Crystallised polarons: a wrong answer without the Lorentz field, and its repair

LECTURER: The attempt on your sheet is wrong. It concludes that a crystal of polarons keeps its absorption peak at one frequency whatever the density, and that it stays stable. Before you read it out, let us state the model. We use Gaussian units, with e > 0 and ε the relative permittivity. Electrons of band mass m and number density n sit on a cubic lattice inside a polar crystal. The host is a continuum of high-frequency permittivity ε∞. For motion faster than the longitudinal optical phonon frequency ω_LO we hold the ionic polarisation frozen, so each electron moves in the potential well that it has dug.

STUDENT: And ω_pol is the frequency in that well?

LECTURER: It is the frequency of one electron while all other electrons and the ions are held still. Every static force is counted in it, that of the compensating charge included. We take it as independent of n. For a small displacement u the electron acts as a point dipole −eu. Damping and retardation are set to zero.

STUDENT: Then here is my sheet.

WRONG ATTEMPT

(1) m(ω_pol² − ω²)u = −eE, with E the macroscopic field.

(2) P = −neu = ne²E/[m(ω_pol² − ω²)].

(3) ε = ε∞ + 4πP/E = ε∞ + ω_p²/(ω_pol² − ω²), with ω_p² = 4πne²/m.

(4) The pole of ε gives the transverse frequency, ω_T = ω_pol. The zero of ε gives the longitudinal one, ω_L² = ω_pol² + ω_p²/ε∞.

Wrong conclusion: the absorption peak sits at ω_pol for every n, and no density makes the crystal unstable.

END OF WRONG ATTEMPT

LECTURER: Let us put numbers to it, so that the damage can be measured. Take the Fröhlich model with α = 10 and ε∞ = 5.

STUDENT: Those two do not contain ω_pol.

LECTURER: The coupling α fixes it in units of ω_LO, once we choose an approximation for the polaron. Set ħ = m = ω_LO = 1. In these units √2 α = e²(1/ε∞ − 1/ε_s), where ε_s is the static permittivity. Let the electron have the Gaussian wavefunction ψ ∝ exp(−Ωr²/2), and let the lattice respond to its mean charge density. The kinetic energy is (3/4)Ω. The attraction between the electron and the polarisation is −√2 α⟨1/r₁₂⟩, where r₁₂ is the distance between two points drawn independently from |ψ|². Building up a linear polarisation costs half of that energy back. For the Gaussian, ⟨1/r₁₂⟩ = √(2/π) √Ω, so

E(Ω) = (3/4)Ω − α√(Ω/π).

Setting dE/dΩ = 0 gives √Ω = 2α/(3√π), that is, Ω = 4α²/(9π).

STUDENT: That is a width parameter. Why should the electron oscillate at Ω when I shake it?

LECTURER: Freeze the well and shift the cloud rigidly by d. Its potential energy becomes

U(d) = −√2 α erf(d√(Ω/2))/d = constant + ½kd² + …, with k = 2αΩ^(3/2)/(3√π).

Insert 2α/(3√π) = √Ω and you get k = Ω². With unit mass the oscillation frequency is √k = Ω. Hence, with ω_LO restored,

ω_pol = 4α²ω_LO/(9π) = 14.1 ω_LO.

This lies above ω_LO, as the frozen lattice requires. We use this value for an isolated polaron at every density.

STUDENT: So for a density with ω_p = 40 ω_LO my sheet puts the absorption peak at 14.1 ω_LO and the longitudinal mode at 22.8 ω_LO. I see nothing suspicious in either number.

LECTURER: Neither number is suspicious alone. Add the squares of the three long-wavelength frequencies, two transverse and one longitudinal.

STUDENT: Lines (1) to (4) give 2ω_T² + ω_L² = 3ω_pol² + ω_p²/ε∞. At this density that is 920 ω_LO².

LECTURER: And that is the symptom. The sum has to equal 3ω_pol², which is 600 ω_LO², at any density.

STUDENT: Why? More electrons mean more interaction, so I would expect the sum to move.

LECTURER: Write down the equation of motion with the interactions site by site. A displaced electron at lattice vector R acts on the electron at the origin through the dipole tensor

T_ij(R) = ∂_i∂_j(1/R) = (3R_iR_j − R²δ_ij)/R⁵.

For a wave u_R = u exp(ik·R) this gives

ω²u = ω_pol²u − (e²/mε∞) Σ_R T(R) exp(ik·R) u, with R = 0 left out.

The sum of the three values of ω² is the trace of the matrix on the right. The trace of T(R) is the Laplacian of 1/R, which vanishes for R ≠ 0. Every term in the lattice sum therefore has zero trace, and what remains is 3ω_pol².

STUDENT: Then the interaction can push one branch up if it pushes another down.

LECTURER: Yes, and your sheet pushes the longitudinal branch up while it leaves both transverse branches where they were. Its sum is too large by 53.3 %. No choice of ω_pol repairs this, because the surplus ω_p²/ε∞ grows with n and ω_pol does not.

STUDENT: Which line breaks the rule?

LECTURER: Line (1). The force on the electron is −eE_loc, where E_loc is the field at its site produced by everything except the electron itself. You wrote the macroscopic field E in its place. Lines (2) to (4) follow correctly from that false start.

STUDENT: I object. The macroscopic field already contains the fields of all the dipoles. If I add a further term for them, I count them twice.

LECTURER: The macroscopic field is an average over a volume that holds many sites. That average includes the space close to each dipole, and it includes the field of the very electron whose motion we want. The local field is taken at one site, with that electron's own field left out. These are two different quantities, so we have to compute the difference.

STUDENT: How, without summing over the whole crystal?

LECTURER: Draw a sphere around the site, large compared with the lattice spacing and small compared with the wavelength. Treat the electron dipoles outside it as a smooth polarisation P, and those inside it one by one.

Start with the inside. Let the dipoles point along x. The field along x at the centre is proportional to Σ(3x² − r²)/r⁵. Cubic symmetry makes the sums of x²/r⁵, y²/r⁵ and z²/r⁵ equal, so each is one third of the sum of r²/r⁵, and the total is zero. The components along y and z cancel by reflection.

STUDENT: So the discrete neighbours contribute nothing, and E_loc = E after all?

LECTURER: Not yet, because E is the field of a medium with no sphere taken out. Removing the smooth polarisation from the sphere leaves a surface charge density −P cos θ on its wall, with θ measured from P. At the centre the component of its field along P is, before screening,

∫₀^π P cos²θ · 2π sin θ dθ = 4πP/3.

The host fills the inside of the sphere as well as the outside, since we removed the electron dipoles alone. It therefore screens this field by ε∞, and

E_loc = E + 4πP/(3ε∞).

STUDENT: So the mended line (1) is m(ω_pol² − ω²)u = −e[E + 4πP/(3ε∞)].

LECTURER: Go on from there.

STUDENT: I multiply by −4πne/m and use P = −neu:

(ω_pol² − ω²) 4πP = ω_p²[E + 4πP/(3ε∞)].

I collect the terms in P:

[ω_pol² − ω_p²/(3ε∞) − ω²] 4πP = ω_p²E.

Since ε = ε∞ + 4πP/E,

ε = ε∞ + ω_p²/[ω_pol² − ω_p²/(3ε∞) − ω²].

LECTURER: You can rearrange this into the Clausius–Mossotti form,

(ε − ε∞)/(ε + 2ε∞) = ω_p²/[3ε∞(ω_pol² − ω²)].

Now read off the frequencies.

STUDENT: The pole gives

ω_T² = ω_pol² − ω_p²/(3ε∞).

The zero lies higher by ω_p²/ε∞ in the square, so

ω_L² = ω_pol² + 2ω_p²/(3ε∞).

And 2ω_T² + ω_L² = 3ω_pol². The surplus is gone.

LECTURER: Compare with the sheet. The difference ω_L² − ω_T² = ω_p²/ε∞ is the same in both versions. The omission raised all three squared frequencies by ω_p²/(3ε∞), so a check of the splitting alone would have passed the wrong answer.

STUDENT: I still resist the sign. Electrons repel each other. Why does their interaction soften the transverse mode?

LECTURER: Look at the force in that mode. A transverse wave of P has no divergence, so it carries no macroscopic charge, and without retardation E = 0. What is left is E_loc = 4πP/(3ε∞). This field points along P, and P = −neu points against u. The force −eE_loc on the negative electron therefore points along u. It drives the electron further out, against the restoring force of its well.

STUDENT: And in the longitudinal mode?

LECTURER: There D = ε∞E + 4πP = 0, so E = −4πP/ε∞ and E_loc = −8πP/(3ε∞). The field is reversed and twice as strong. That is the stiffening by 2ω_p²/(3ε∞) that balances two transverse softenings of ω_p²/(3ε∞) each.

STUDENT: Then ω_T² falls linearly with n and has to reach zero somewhere.

LECTURER: It does so at

ω_p² = 3ε∞ω_pol², that is, n_c = 3ε∞mω_pol²/(4πe²).

This is the polarisation catastrophe. With n_c the peak frequency takes the form ω_T = ω_pol√(1 − n/n_c). In our setting the critical plasma frequency is ω_p = √(3ε∞) ω_pol = 54.8 ω_LO.

STUDENT: Now I have you. Near n_c the frequency ω_T drops below ω_LO, and there the lattice is no longer frozen. You are using the formula outside its premises.

LECTURER: For the last stretch, yes, so let us find how long it is. The condition ω_T = ω_LO is met at n/n_c = 1 − (ω_LO/ω_pol)². Here the remaining stretch is 0.50 % of n_c. The zero itself is an extrapolation over that interval.

STUDENT: And what happens beyond n_c? Do the polarons dissociate, or does the crystal just rearrange?

LECTURER: Take a density above n_c, with ω_p = 60 ω_LO. There ω_T² is negative, and a common displacement of the electrons grows as exp(gt) with g = √(−ω_T²) = 6.31 ω_LO. This rate is larger than ω_LO, so we may again treat the lattice as frozen. The electrons start to move away from the centres of their polarisation wells while the wells stay behind. Whether they leave the wells or settle at a finite offset depends on terms beyond the harmonic ones, so this model cannot tell dissociation from a rearrangement.

STUDENT: On my sheet the same density has a peak at 14.1 ω_LO and nothing happens.

LECTURER: There the error is one of kind: the sheet reports a stable crystal where the mended model has none. Below n_c we compare the long-wavelength peak alone, since we have not examined stability against shorter waves. Work out this peak for three densities.

STUDENT: The wrong peak is 14.1 ω_LO each time. The mended values are:

ω_p = 20 ω_LO: n/n_c = 0.133, ω_T = 13.2 ω_LO, wrong peak too high by 7.41 %.

ω_p = 40 ω_LO: n/n_c = 0.533, ω_T = 9.67 ω_LO, wrong peak too high by 46.3 %.

ω_p = 50 ω_LO: n/n_c = 0.833, ω_T = 5.79 ω_LO, wrong peak too high by 145 %.

All three values of ω_T lie above ω_LO, so the frozen lattice is respected.

LECTURER: And the longitudinal mode at the middle density?

STUDENT: The mended value is 20.3 ω_LO, where I had 22.8 ω_LO. That is too high by 12.2 %.

LECTURER: So the peak suffers more than the longitudinal mode, although both squares were shifted by the same amount. The same shift is a larger fraction of the smaller square.

The plot below shows both long-wavelength frequencies against n/n_c, from your sheet and from the mended formulas, for α = 10 and ε∞ = 5. The two longitudinal curves separate slowly, while the mended ω_T falls away from the sheet's constant value ever more steeply and reaches zero at n_c. Below the line at ω_LO the mended ω_T is an extrapolation.

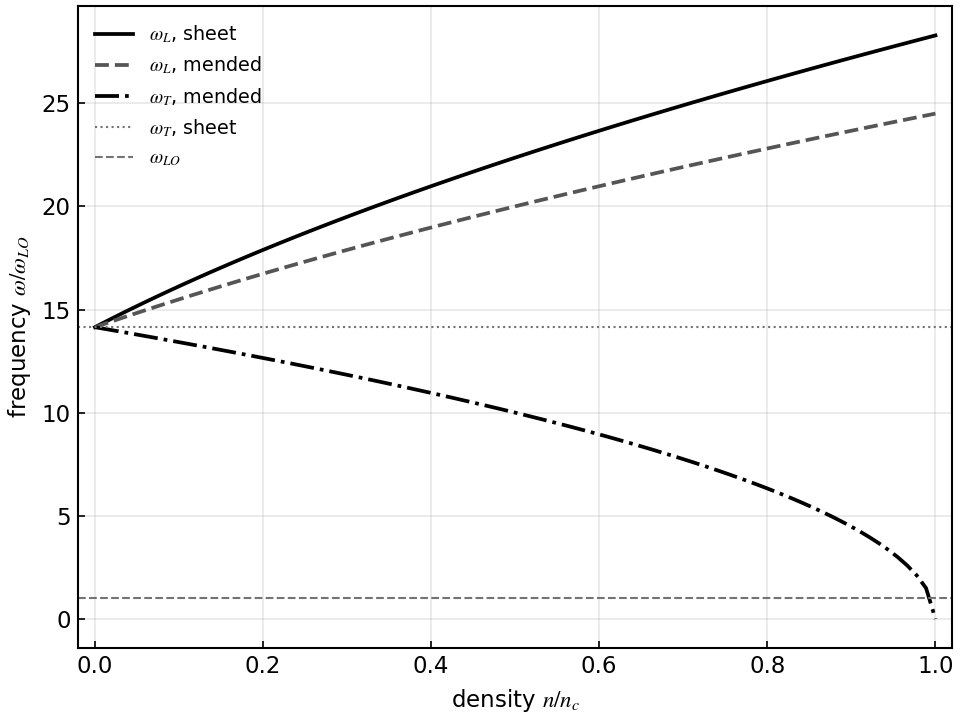

STUDENT: One last defence. For a dilute crystal my sheet should be fine.

LECTURER: In the limit n → 0, yes. The relative error of the peak is 1/√(1 − n/n_c) − 1, which starts as n/(2n_c). It vanishes with the density and diverges at n_c in the extrapolated formula. But the softening itself is proportional to n from the start, and the sheet misses all of it.

STUDENT: Would a stronger coupling remove this instability?

LECTURER: It delays the catastrophe. At fixed ε∞, m and ω_LO, the frequency ω_pol grows as α², so n_c grows as α⁴. The threshold moves up and stays finite. On your sheet there is no threshold to move, because line (1) left out the field that drives the displaced electrons further out in a transverse wave.